# Inferring threshold, exponent and ion charge from double photoionisation of magnesium

## Data

One photon removes two electrons from a neutral Mg atom. The readings below were made for this exercise and rounded as data are.

| Point | Photon energy $w$ (eV) | Cross section $\sigma$ (cm²) |
|---|---|---|
| 1 | 22.88 | 1.462 × 10⁻²¹ |
| 2 | 23.28 | 4.660 × 10⁻²¹ |
| 3 | 24.48 | 1.490 × 10⁻²⁰ |

Each cross section has an independent relative standard error $\eta$ of 0.3 %. The photon energies are taken as free of error until the last section.

**Task.** Find the double-ionisation threshold $I$, the exponent $m$ and the amplitude $\sigma_0$ in

$$\sigma=\sigma_0\left(\frac{E}{1\ \text{eV}}\right)^m,\qquad E=w-I,$$

and from $m$ the charge $Z$ of the ion left behind.

## Why a power law, and how $m$ depends on $Z$

This section uses atomic units. The premises are:

- Beyond some radius $r_0$ the electrons move classically around a fixed point charge $Z\ge 1$.
- Rotation of the pair as a whole is left out.
- The distribution of starting conditions at $r_0$ is smooth, nonzero on the ridge defined below, and independent of $E$ near threshold.

**Motion near the ridge.** Put the electrons on opposite sides of the ion at distances $r_1=r+u$ and $r_2=r-u$. The kinetic energy is $\dot r^2+\dot u^2$, and to second order in $u$

$$V=-\frac{C}{r}-\frac{2Zu^2}{r^3},\qquad C=\frac{4Z-1}{2}.$$

The ridge is $u=0$. Along it $\dot r^2=E+C/r$ and $\ddot r=-C/(2r^2)$, while a small deviation obeys $\ddot u=2Zu/r^3$. Where $C/r\gg E$, using $r$ in place of time gives

$$\frac{C}{r}u''-\frac{C}{2r^2}u'=\frac{2Z}{r^3}u.$$

The trial solution $u=r^k$ requires $k^2-\tfrac32k-4Z/(4Z-1)=0$, so

$$k_\pm=\frac34\pm\frac14\sqrt{\frac{100Z-9}{4Z-1}}.$$

The square root exceeds 5, hence $k_+>1$ and $k_-<0$.

**Scaling with energy.** Coulomb motion at energy $E$ maps onto motion at unit energy through $\tilde r=Er$, $\tilde u=Eu$, $\tilde t=E^{3/2}t$. For $u=a\,r^{k_+}+b\,r^{k_-}$ the coefficients become

$$\tilde a=a\,E^{1-k_+},\qquad \tilde b=b\,E^{1-k_-}.$$

As $E\to0$ at fixed $b$, $\tilde b$ vanishes, and $\tilde a$ alone decides whether both electrons escape. Take the set of $\tilde a$ that leads to double escape as bounded and of nonzero length. In terms of $a$ its length is proportional to $E^{k_+-1}$. With a smooth starting distribution the cross section follows the same power:

$$m=k_+-1=\frac14\left[\sqrt{\frac{100Z-9}{4Z-1}}-1\right].$$

**Bending.** Let the angle between the electrons be $\pi-\varphi$. The potential is even in $\varphi$, so small bending does not affect $u$ to first order. On the ridge the repulsion is $1/[2r\cos(\varphi/2)]$, which gives $\frac{d}{dt}(r^2\dot\varphi)=-\varphi/(4r)$. In the region $C/r\gg E$, $\varphi=r^q$ requires

$$q^2+\frac q2+\frac1{4C}=0.$$

The roots have sum $-\tfrac12$ and a positive product, so both real parts are negative and bending dies out along the ridge. This justifies the collinear treatment as $E\to0$.

**Inverse relation.** Solving the formula for $Z$ gives

$$Z=\frac{(2m-1)(m+1)}{4(m-1)(2m+3)}.$$

## Solving for the parameters

Let $E_k=w_k-I$. Taking logarithms of the cross-section ratios removes $\sigma_0$, and dividing the results removes $m$:

$$\frac{\ln(\sigma_3/\sigma_2)}{\ln(\sigma_2/\sigma_1)}=\frac{\ln(E_3/E_2)}{\ln(E_2/E_1)}.$$

The right side has one unknown, $E_1$, because the differences $E_k-E_1=w_k-w_1$ are known. It has at most one root. Write $\ln(E_3/E_2)$ and $\ln(E_2/E_1)$ as integrals of $1/x$ over energy. When all $E_k$ rise together, the logarithmic derivative of each integral is minus a weighted mean of $1/x$ over its interval. That mean is smaller on the upper interval, so the right side increases strictly with $E_1$.

The root is $E_1=$ 0.2013 eV. Therefore

- $I=w_1-E_1=$ 22.679 eV
- $m=\ln(\sigma_3/\sigma_1)/\ln(E_3/E_1)=$ 1.0594
- $\sigma_0=\sigma_1(E_1/1\ \text{eV})^{-m}=$ 7.99 × 10⁻²¹ cm²
- $Z=$ 1.89

## How the errors carry through

Let $\delta_k$ be the relative error of $\sigma_k$. To first order

$$\delta_k=\delta\ln\sigma_0+\ln\!\left(\frac{E_k}{1\ \text{eV}}\right)\delta m-\frac{m}{E_k}\,\delta I .$$

Define

$$L_{21}=\ln\frac{E_2}{E_1},\quad L_{32}=\ln\frac{E_3}{E_2},\quad Q_{21}=\frac1{E_1}-\frac1{E_2},\quad Q_{32}=\frac1{E_2}-\frac1{E_3},$$

and $D=L_{21}Q_{32}-L_{32}Q_{21}$. Subtracting neighbouring equations and solving the remaining pair gives

$$\delta m=\frac{Q_{32}(\delta_2-\delta_1)-Q_{21}(\delta_3-\delta_2)}{D},$$

$$\delta I=\frac{L_{21}(\delta_3-\delta_2)-L_{32}(\delta_2-\delta_1)}{mD}.$$

For independent errors the squared coefficients of $\delta_1,\delta_2,\delta_3$ add:

$$\Delta m=\frac{\eta}{|D|}\sqrt{Q_{21}^2+Q_{32}^2+(Q_{21}+Q_{32})^2},$$

$$\Delta I=\frac{\eta}{m|D|}\sqrt{L_{21}^2+L_{32}^2+(L_{21}+L_{32})^2}.$$

For the amplitude, let $J$ be the matrix with rows $(1,\ \ln E_k,\ -m/E_k)$, energies in eV. The covariance matrix of $(\ln\sigma_0,m,I)$ is $\eta^2(J^TJ)^{-1}$, and its first diagonal element is the squared relative error of $\sigma_0$.

The charge inherits its error from $m$:

$$\Delta Z=\left|\frac{dZ}{dm}\right|\Delta m=\frac{4m+1}{2(m-1)^2(2m+3)^2}\,\Delta m.$$

The slope has magnitude 28.3. The factor $(m-1)^{-2}$ makes it large, since $m$ lies close to 1.

| Parameter | Value | Standard error |
|---|---|---|
| $I$ (eV) | 22.679 | 0.003 |
| $m$ | 1.059 | 0.007 |
| $\sigma_0$ (cm²) | 7.99 × 10⁻²¹ | 4.0 × 10⁻²³ |
| $Z$ | 1.89 | 0.20 |

## Which integer charge?

| $Z$ | $m$ from the threshold law | Distance from fitted $m$, in units of $\Delta m$ |
|---|---|---|
| 1 | 1.127 | 9.6 |
| 2 | 1.056 | 0.5 |
| 3 | 1.036 | 3.4 |

The value for $Z=2$ lies within one standard error; those for $Z=1$ and $Z=3$ lie more than three away. The data select $Z=2$, in agreement with charge counting for a neutral atom that has lost two electrons.

The threshold-law exponent $m$ falls ever more slowly as $Z$ grows, as its plot against a continuous ion charge shows. Points mark the integer charges, and horizontal lines mark the fitted $m=$ 1.059 and the values one standard error, $\Delta m=$ 0.007, above and below it. Of the three points, only the one for $Z=2$ lies between the outer lines.

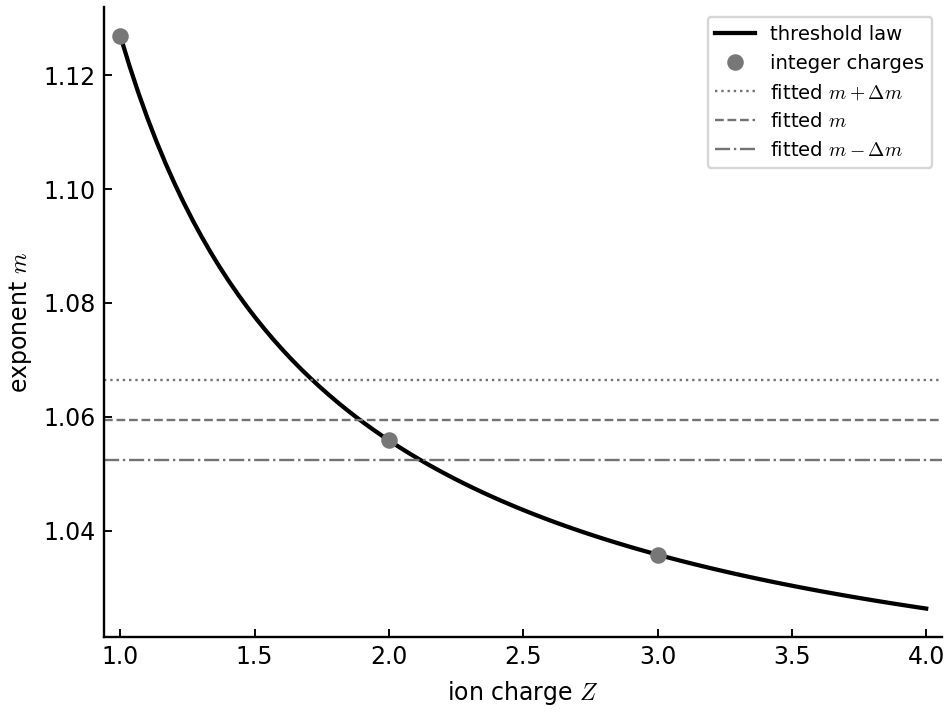

For $Z<9/4$ the roots $q$ are complex with real part $-\tfrac14$. The scaling above then bounds the final bending away from 180° by a constant times $E^{1/4}$. From point 1 to point 3 this bound grows by a factor 1.73.

## Calibration errors

- A common relative error in all $\sigma_k$ cancels from the ratios and changes $\sigma_0$ alone.
- A common shift of all $w_k$ leaves every $E_k$ unchanged and moves $I$ by the same amount.
- An error $\delta w$ in $w_1$ alone acts like a relative error of size $m|\delta w|/E_1$ in $\sigma_1$. It equals $\eta$ when $|\delta w|=\eta E_1/m=$ 0.57 meV, so an error in $w_1$ alone must be smaller than this for $\eta$ to dominate at point 1.